# Why is the diagonal Born–Oppenheimer correction a metric, and can it be negative?

I am projecting the Schrödinger equation for electrons and nuclei on a single electronic state $|n(R)\rangle$. Next to the potential surface $E_n(R)$ I get the extra term

$$-\sum_a \frac{\hbar^2}{2M_a}\langle n|\partial_a^2 n\rangle ,$$

and three things about it bother me.

1. It changes when I multiply $|n(R)\rangle$ by an $R$-dependent phase. Which part of it is a real potential, and does that part have a definite sign?
2. What does it have to do with the quantum metric, which is defined through the overlap of neighbouring states and knows nothing about kinetic energy?
3. I tried a Su–Schrieffer–Heeger (SSH) dimer, with two identical sites and a hopping that depends on the bond length. I got zero, although the Hamiltonian changes when the bond is stretched. Is that a mistake?

Could someone derive this from the start?

---

## Answer

Your term mixes two objects. One is a vector potential, which depends on the phase convention and belongs inside the kinetic energy. The other is the scalar potential

$$W(R)=\sum_a\frac{\hbar^2}{2M_a}\,g_{aa}(R),$$

where $g_{ab}$ is the quantum metric. $W$ is independent of the phase convention and cannot be negative. Your zero is correct, and it turns into a positive number once the two sites have different energies. Here are the steps.

### Premises and conventions

**P1.** The nuclei have Cartesian coordinates $R_a$, and $M_a>0$ is the mass of the nucleus to which coordinate $a$ belongs. With $\partial_a=\partial/\partial R_a$, the total Hamiltonian is

$$H_{\rm tot}=T+H(R),\qquad T=-\sum_a\frac{\hbar^2}{2M_a}\partial_a^2 .$$

The Hermitian operator $H(R)$ contains everything except the nuclear kinetic energy. It depends smoothly on $R$, does not contain the nuclear masses, and acts on an electronic Hilbert space that does not depend on $R$.

**P2.** In the region of $R$ considered, $H(R)$ has a complete, discrete, orthonormal set of eigenvectors, $H|k\rangle=E_k|k\rangle$, which can be chosen as smooth functions of $R$. The sums over $k$ below are assumed to converge; in a finite-dimensional space they are finite sums.

**P3.** The level of interest is nondegenerate in that region: $E_k\neq E_n$ for all $k\ne n$.

Brackets denote the electronic inner product at fixed $R$, and $|\partial_a n\rangle$ means $\partial_a|n(R)\rangle$. All sums are written out, so a repeated index does not imply one. The projectors on the state and on its orthogonal complement are

$$P=|n\rangle\langle n|,\qquad Q=1-P=\sum_{k\neq n}|k\rangle\langle k| ,$$

with $Q^2=Q=Q^\dagger$ and $Q|n\rangle=0$.

### Step 1: The Born–Huang expansion

By completeness, any state of electrons and nuclei can be written as

$$|\Psi(R)\rangle=\sum_k\chi_k(R)\,|k(R)\rangle .$$

The nuclear kinetic energy acts on both factors of each term:

$$\partial_a^2\big(\chi_k|k\rangle\big)=(\partial_a^2\chi_k)|k\rangle+2(\partial_a\chi_k)|\partial_a k\rangle+\chi_k|\partial_a^2k\rangle .$$

Insert this in $H_{\rm tot}|\Psi\rangle=\mathcal E|\Psi\rangle$ and multiply from the left by $\langle n|$. Orthonormality gives

$$(T+E_n)\chi_n-\sum_k\sum_a\frac{\hbar^2}{2M_a}\Big[2\langle n|\partial_ak\rangle\,\partial_a+\langle n|\partial_a^2k\rangle\Big]\chi_k=\mathcal E\chi_n . \tag{1}$$

The quantities $\langle n|\partial_a k\rangle$ are the derivative couplings. Now make the single-surface approximation, which restricts the state to the form $|\Psi\rangle=\chi|n\rangle$. This keeps the term $k=n$ of (1) and leaves $H_n\chi=\mathcal E\chi$, with

$$H_n=-\sum_a\frac{\hbar^2}{2M_a}\Big[\partial_a^2+2\langle n|\partial_an\rangle\,\partial_a+\langle n|\partial_a^2n\rangle\Big]+E_n . \tag{2}$$

By construction $H_n\chi=\langle n|H_{\rm tot}\big(\chi|n\rangle\big)$. The expectation value of $H_{\rm tot}$ in the state $\chi|n\rangle$ therefore equals that of $H_n$ in the nuclear wave function $\chi$. Your term is the last one in the square bracket, and it has to be treated together with the first-derivative term next to it.

### Step 2: Split the derivative of the state

Differentiating $\langle n|n\rangle=1$ gives $\langle\partial_an|n\rangle+\langle n|\partial_an\rangle=0$, so $\langle n|\partial_an\rangle$ is purely imaginary. This defines the real Berry connection, for which I use the sign convention

$$A_a=i\langle n|\partial_an\rangle .$$

Applying $1=P+Q$ to $|\partial_a n\rangle$ splits it into a part along the state and a part orthogonal to it:

$$|\partial_an\rangle=-iA_a|n\rangle+Q|\partial_an\rangle . \tag{3}$$

The cross terms drop out of the inner product of two such vectors, so

$$\langle\partial_an|\partial_bn\rangle=A_aA_b+\langle\partial_an|Q|\partial_bn\rangle .$$

Define

$$\boxed{g_{ab}=\operatorname{Re}\,\langle\partial_an|(1-P)|\partial_bn\rangle} \tag{4}$$

Exchanging $a$ and $b$ conjugates the bracket, so $g_{ab}$ is a real symmetric matrix. For $a=b$ the bracket is already real, and

$$\langle\partial_an|\partial_an\rangle=A_a^2+g_{aa}. \tag{5}$$

To obtain the second derivative in (2), differentiate $\langle n|\partial_an\rangle=-iA_a$ once more. The product rule gives $\langle\partial_an|\partial_an\rangle+\langle n|\partial_a^2n\rangle=-i\,\partial_aA_a$, and with (5),

$$\langle n|\partial_a^2n\rangle=-i(\partial_aA_a)-A_a^2-g_{aa}. \tag{6}$$

So your term is complex in general, and the connection enters both its real and its imaginary part.

### Step 3: Complete the square

With (6), minus the square bracket in (2) becomes

$$-\partial_a^2+2iA_a\partial_a+i(\partial_aA_a)+A_a^2+g_{aa}.$$

Compare this with the square of $-i\partial_a-A_a$, acting on any $\chi$:

$$(-i\partial_a-A_a)^2\chi=-\partial_a^2\chi+2iA_a\partial_a\chi+i(\partial_aA_a)\chi+A_a^2\chi .$$

The two operators differ by $g_{aa}$ and nothing else. Hence

$$H_n=\sum_a\frac{\hbar^2}{2M_a}(-i\partial_a-A_a)^2+E_n(R)+W(R), \tag{7}$$

where the diagonal correction is

$$\boxed{W(R)=\sum_a\frac{\hbar^2}{2M_a}\,g_{aa}(R)} \tag{8}$$

Equation (3) also shows where this energy comes from. It gives

$$-i\partial_a\big(\chi|n\rangle\big)=\big[(-i\partial_a-A_a)\chi\big]|n\rangle-i\chi\,Q|\partial_an\rangle ,$$

and since the two vectors on the right are orthogonal,

$$\big\|\partial_a\big(\chi|n\rangle\big)\big\|^2=\big|(-i\partial_a-A_a)\chi\big|^2+g_{aa}|\chi|^2 .$$

Multiplied by $\hbar^2/2M_a$ and summed over $a$, the left side is the nuclear kinetic energy density. Thus $W|\chi|^2$ is the share of that density which comes from the electronic state turning away from its own direction as the nuclei move.

### Step 4: Phase independence and sign

Change the phase convention with a smooth real function $\varphi(R)$, keeping the total state fixed:

$$|n'\rangle=e^{i\varphi}|n\rangle,\qquad \chi'=e^{-i\varphi}\chi .$$

The projectors $P$ and $Q$ are unchanged, while

$$|\partial_an'\rangle=e^{i\varphi}\big(|\partial_an\rangle+i(\partial_a\varphi)|n\rangle\big).$$

Projecting this on $\langle n'|$ and with $Q$ gives, respectively,

$$A_a'=A_a-\partial_a\varphi,\qquad Q|\partial_an'\rangle=e^{i\varphi}Q|\partial_an\rangle .$$

The phase factor cancels between bra and ket in (4), so $g'_{ab}=g_{ab}$ and $W'=W$. In the kinetic term the derivatives of $\varphi$ cancel:

$$(-i\partial_a-A_a')\chi'=e^{-i\varphi}(-i\partial_a-A_a)\chi .$$

The spectrum of (7) is therefore the same in every phase convention. In contrast, (5) and (6) change with $A_a$. If the eigenvector is chosen real, $\langle n|\partial_a n\rangle$ is both real and imaginary, so $A_a=0$, and in that convention your term equals $W$.

For the sign, take any real vector $v_a$. Using $Q=Q^\dagger Q$,

$$\sum_{ab}v_av_b\,g_{ab}=\Big\|\,Q\sum_av_a|\partial_an\rangle\Big\|^2\ge0 . \tag{9}$$

So $g$ is positive semidefinite. In particular each $g_{aa}\ge0$, and because the masses are positive,

$$W(R)\ge0 .$$

To see when equality holds, differentiate $P$ and use (3). The terms with $A_a$ cancel, leaving

$$\partial_aP=Q|\partial_an\rangle\langle n|+|n\rangle\langle\partial_an|Q .$$

In the trace of a product of two such expressions, the terms containing $Q|n\rangle$ vanish, and the remaining two are complex conjugates of each other. This gives

$$g_{ab}=\tfrac12\operatorname{Tr}\big(\partial_aP\,\partial_bP\big).$$

Since $\partial_aP$ is Hermitian, $g_{aa}$ vanishes precisely when $\partial_aP=0$. Thus $W=0$ at a point precisely when the projector is stationary there in every direction. This settles your first question.

### Step 5: The sum over states

Differentiate the eigenvalue equation $H|n\rangle=E_n|n\rangle$:

$$(\partial_aH)|n\rangle+H|\partial_an\rangle=(\partial_aE_n)|n\rangle+E_n|\partial_an\rangle .$$

Multiply by $\langle k|$ with $k\neq n$. The term with $\partial_aE_n$ drops out, $\langle k|H=E_k\langle k|$, and P3 allows division by the energy difference:

$$\langle k|\partial_an\rangle=\frac{\langle k|\partial_aH|n\rangle}{E_n-E_k}. \tag{10}$$

Now write $Q$ in (4) as a sum over $k\ne n$, and use (10) for one factor and its complex conjugate for the other:

$$\boxed{g_{ab}=\operatorname{Re}\sum_{k\neq n}\frac{\langle n|\partial_aH|k\rangle\langle k|\partial_bH|n\rangle}{(E_k-E_n)^2}} \tag{11}$$

This form needs no derivatives of eigenvectors. The denominators are squared, so states below $E_n$ and states above it contribute to $g_{aa}$ with the same sign. Also, $g_{aa}=\sum_{k\ne n}|\langle k|\partial_an\rangle|^2$: the diagonal correction is built from the same off-diagonal derivative couplings that connect $\chi_n$ to the other surfaces in (1).

### Step 6: Why it is a metric

Displace the nuclei by a small $\delta R$ and expand the state:

$$|n(R+\delta R)\rangle=|n\rangle+|n_1\rangle+\tfrac12|n_2\rangle+O(\delta R^3),$$

$$|n_1\rangle=\sum_a\delta R_a|\partial_an\rangle,\qquad |n_2\rangle=\sum_{ab}\delta R_a\delta R_b|\partial_a\partial_bn\rangle .$$

The displaced state is normalised, so the first-order and second-order terms of its squared norm vanish separately:

$$\operatorname{Re}\langle n|n_1\rangle=0,\qquad \operatorname{Re}\langle n|n_2\rangle=-\langle n_1|n_1\rangle .$$

The overlap with the undisplaced state is

$$S=\langle n(R)|n(R+\delta R)\rangle=1+\langle n|n_1\rangle+\tfrac12\langle n|n_2\rangle+O(\delta R^3).$$

Its squared modulus, through second order, is

$$|S|^2=1+2\operatorname{Re}\langle n|n_1\rangle+|\langle n|n_1\rangle|^2+\operatorname{Re}\langle n|n_2\rangle+O(\delta R^3).$$

The two normalisation conditions reduce this to

$$|S|^2=1-\langle n_1|n_1\rangle+|\langle n|n_1\rangle|^2+O(\delta R^3)=1-\langle n_1|Q|n_1\rangle+O(\delta R^3).$$

The last bracket is (9) with $v=\delta R$. Therefore

$$\boxed{1-\big|\langle n(R)|n(R+\delta R)\rangle\big|^2=\sum_{ab}g_{ab}\,\delta R_a\,\delta R_b+O(\delta R^3)} \tag{12}$$

The left side is zero for states that differ by a phase and one for orthogonal states. Its leading term is the squared line element that $g$ defines on the space of nuclear configurations. By (9) it is non-negative, although it can vanish along directions in which the state does not change.

Applying the chain rule to (4) shows that $g$ transforms as a tensor under a change to coordinates $q_i$:

$$g^{(q)}_{ij}=\sum_{ab}\frac{\partial R_a}{\partial q_i}\frac{\partial R_b}{\partial q_j}\,g_{ab}.$$

For the mass-weighted coordinates $q_a=\sqrt{M_a}\,R_a$ this gives $g^{(q)}_{aa}=g_{aa}/M_a$, so that $W=\tfrac12\hbar^2\operatorname{tr}g^{(q)}$. This answers your second question. The loss of overlap and the extra kinetic energy both measure the squared length of $Q|\partial_an\rangle$, and $W$ is $\hbar^2/2$ times the trace of the metric in mass-weighted coordinates.

### Step 7: What the correction does to the lowest level

Let $n=0$ be the lowest electronic state, and let P2 and P3 hold for all $R$. Assume that, after any free centre-of-mass motion is removed, the following three operators have normalisable ground states:

- $T+E_0(R)$, with lowest eigenvalue $\mathcal E_{\rm BO}$;
- $H_0$ of (7), which includes $W$, with lowest eigenvalue $\mathcal E_{\rm ad}$;
- $H_{\rm tot}$, with lowest eigenvalue $\mathcal E_{\rm full}$.

By Step 1, $\mathcal E_{\rm ad}$ is the expectation value of $H_{\rm tot}$ in a state of the form $\chi|0\rangle$. The variational principle then gives $\mathcal E_{\rm full}\le\mathcal E_{\rm ad}$.

For a bound from the other side, note that $H(R)-E_0(R)$ has no negative eigenvalue at any $R$. The expectation value of $H_{\rm tot}$ in any state is therefore at least that of $T+E_0(R)$. The latter operator acts in the same way on each component of $|\Psi\rangle$ in a fixed electronic basis, so its expectation value is at least $\mathcal E_{\rm BO}$. Together,

$$\mathcal E_{\rm BO}\le\mathcal E_{\rm full}\le\mathcal E_{\rm ad}. \tag{13}$$

### Step 8: The SSH dimer

Take two nuclei of masses $M_1$ and $M_2$ at positions $x_1$ and $x_2$ on a line. They are joined by a spring of stiffness $K$ and rest length $d$, and the stretch is $u=x_2-x_1-d$. One electron occupies two orbitals with site energies $-\Delta$ and $+\Delta$. The model treats these orbitals as a fixed orthonormal basis, as P1 requires, and takes the hopping to be linear for all $u$, with $\alpha>0$:

$$H(u)=\tfrac12Ku^2+\begin{pmatrix}-\Delta&-t(u)\\-t(u)&\Delta\end{pmatrix},\qquad t(u)=t_0-\alpha u .$$

For $\Delta>0$ define

$$\varepsilon=\sqrt{\Delta^2+t^2},\qquad\theta=\arctan(t/\Delta).$$

In terms of Pauli matrices, the matrix part of $H$ is $-\varepsilon(\cos\theta\,\sigma_z+\sin\theta\,\sigma_x)$. The energies are $E_\mp=\tfrac12Ku^2\mp\varepsilon$, with eigenvectors

$$|-\rangle=\begin{pmatrix}\cos(\theta/2)\\ \sin(\theta/2)\end{pmatrix},\qquad|+\rangle=\begin{pmatrix}-\sin(\theta/2)\\ \cos(\theta/2)\end{pmatrix}.$$

The gap $2\varepsilon$ is at least $2\Delta$, so P3 holds for all $u$. The eigenvectors are real, so $A=0$. The metric of the lower state can now be found in three ways.

**From the definition (4).** Differentiation gives $\partial_u|-\rangle=\tfrac12\theta'|+\rangle$, where $\theta'=d\theta/du=-\alpha\Delta/\varepsilon^2$. This vector is orthogonal to $|-\rangle$, so

$$g_{uu}=\frac{\theta'^2}{4}=\frac{\alpha^2\Delta^2}{4(\Delta^2+t^2)^2}. \tag{14}$$

**From the sum (11).** Here $\partial_uH=Ku+\alpha\sigma_x$, and $\langle+|\partial_uH|-\rangle=\alpha\cos\theta=\alpha\Delta/\varepsilon$. Squaring and dividing by $(2\varepsilon)^2$ reproduces (14).

**From the overlap (12).** Two lower states whose angles differ by $\delta\theta$ have overlap $\cos(\delta\theta/2)$. Then $1-|S|^2=\sin^2(\delta\theta/2)$, whose leading term is $\theta'^2\delta u^2/4$, again in agreement with (14).

Since $\partial/\partial x_2=-\partial/\partial x_1=\partial_u$ on functions of $u$, the Cartesian components are $g_{11}=g_{22}=-g_{12}=g_{uu}$. A rigid translation of the dimer thus has zero length in this metric. With the reduced mass $\mu=M_1M_2/(M_1+M_2)$, equation (8) becomes

$$W(u)=\frac{\hbar^2}{2}\Big(\frac1{M_1}+\frac1{M_2}\Big)g_{uu}=\frac{\hbar^2\alpha^2\Delta^2}{8\mu\,[\Delta^2+t(u)^2]^2}. \tag{15}$$

Now for your third question. With identical sites, $\Delta=0$, the matrix part is $-t\sigma_x$. Its eigenvectors are $(1,\pm1)/\sqrt2$ for every $t\neq0$. Stretching changes the energies but leaves the projector fixed, so $W=0$ by Step 4. At $t=0$ the two levels are degenerate and P3 fails.

For $\Delta>0$, the correction peaks at $u_*=t_0/\alpha$, where the hopping vanishes. The peak height is $\hbar^2\alpha^2/(8\mu\Delta^2)$, and $W$ falls to a quarter of it at $|u-u_*|=\Delta/\alpha$. The total length of the path, however, does not depend on $\Delta$, because $\theta$ runs monotonically from $\pi/2$ to $-\pi/2$:

$$\int_{-\infty}^{\infty}\sqrt{g_{uu}}\,du=\frac12\int_{-\infty}^{\infty}|\theta'|\,du=\frac\pi2 .$$

As $\Delta\to0$, the whole rotation from $(1,1)/\sqrt2$ to $(1,-1)/\sqrt2$ is squeezed into a shrinking interval around $u_*$. Your zero is the limit of (15) at every other stretch.

### Numerical illustration

Let the dimer be a model of a polar bond in a nitride film, with masses $M_1$ = 28 amu and $M_2$ = 14 amu, so that $\mu$ = 9.33 amu. The assumed parameters are $t_0$ = 2 eV, $\alpha$ = 4 eV/Å, $\Delta$ = 1 eV and $K$ = 40 eV/Å². All results below belong to this model.

The curvature of the lower surface is $E_-''=K-\alpha^2\Delta^2/\varepsilon^3\ge K-\alpha^2/\Delta$, which is positive for these values. The surface therefore has a single minimum $u_0$, the root of $E_-'=Ku+\alpha t/\varepsilon=0$.

The table follows the bond from $u_0$ to $u_*$. Its fourth column estimates the metric from the overlap $S$ of the lower states at $u-\delta u/2$ and $u+\delta u/2$, with $\delta u$ = 0.02 Å.

| $u$ (Å) | gap $2\varepsilon$ (eV) | $g_{uu}$ from (14) (Å⁻²) | $(1-S^2)/\delta u^2$ (Å⁻²) | $W$ from (15) (meV) |
|---|---|---|---|---|
| $u_0$ = −0.0921 | 5.14 | 0.09156 | 0.09159 | 0.0205 |
| 0.1 | 3.77 | 0.3156 | 0.3158 | 0.0707 |
| 0.3 | 2.56 | 1.487 | 1.487 | 0.333 |
| $u_*$ = 0.500 | 2 | 4.000 | 3.994 | 0.896 |

The two values of the metric agree to better than 1 percent in every row. Between $u_0$ and $u_*$ the gap shrinks by a factor of 2.57, and $W$ grows by the fourth power of that factor, 43.7.

The peak of $W$ at $u_*$ becomes taller and narrower as the two sites are made more alike. The figure shows (15) on a logarithmic scale for $\Delta$ = 1 eV and for a quarter and a tenth of that value, with $t_0$, $\alpha$ and $\mu$ held fixed. Far from the peak the order of the curves is reversed: where $|t|\gg\Delta$, $W$ is proportional to $\Delta^2$ and tends to the zero you found for identical sites.

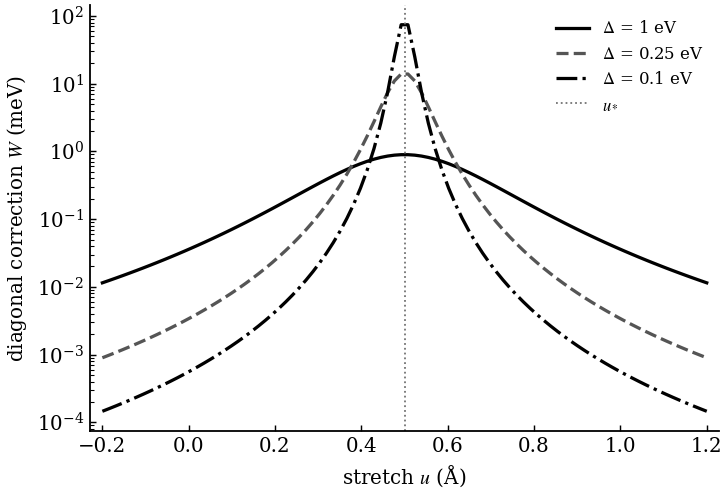

To see the effect on the lowest vibrational level, remove the centre of mass, which leaves $T=-(\hbar^2/2\mu)\,\partial_u^2$. Represent $u$ on a grid of 25 points centred on $u_0$, with spacing $s$ = 0.03 Å. In the basis of sinc functions on this grid, potentials are taken at the grid points, and the kinetic matrix is

$$T_{ii}=\frac{\hbar^2}{2\mu s^2}\,\frac{\pi^2}{3},\qquad T_{ij}=\frac{\hbar^2}{2\mu s^2}\,\frac{2(-1)^{i-j}}{(i-j)^2}\quad(i\ne j).$$

Diagonalising $T+E_-$ gives $\mathcal E_{\rm BO}$ = −2.335 eV. Diagonalising $T+E_-+W$, and then the two-orbital Hamiltonian $T+H(u)$ in the fixed site basis, gives the shifts

- $\mathcal E_{\rm ad}-\mathcal E_{\rm BO}$ = 0.0212 meV,
- $\mathcal E_{\rm full}-\mathcal E_{\rm BO}$ = 0.0207 meV.

The three energies are ordered as (13) requires. The two-orbital calculation uses neither the metric nor any derivative coupling, and its shift is 97.4 percent of the shift produced by $W$. The remaining difference, $\mathcal E_{\rm ad}-\mathcal E_{\rm full}$ = 5.6 × 10⁻⁴ meV, is the lowering due to the terms with $k\neq n$ that were dropped from (1).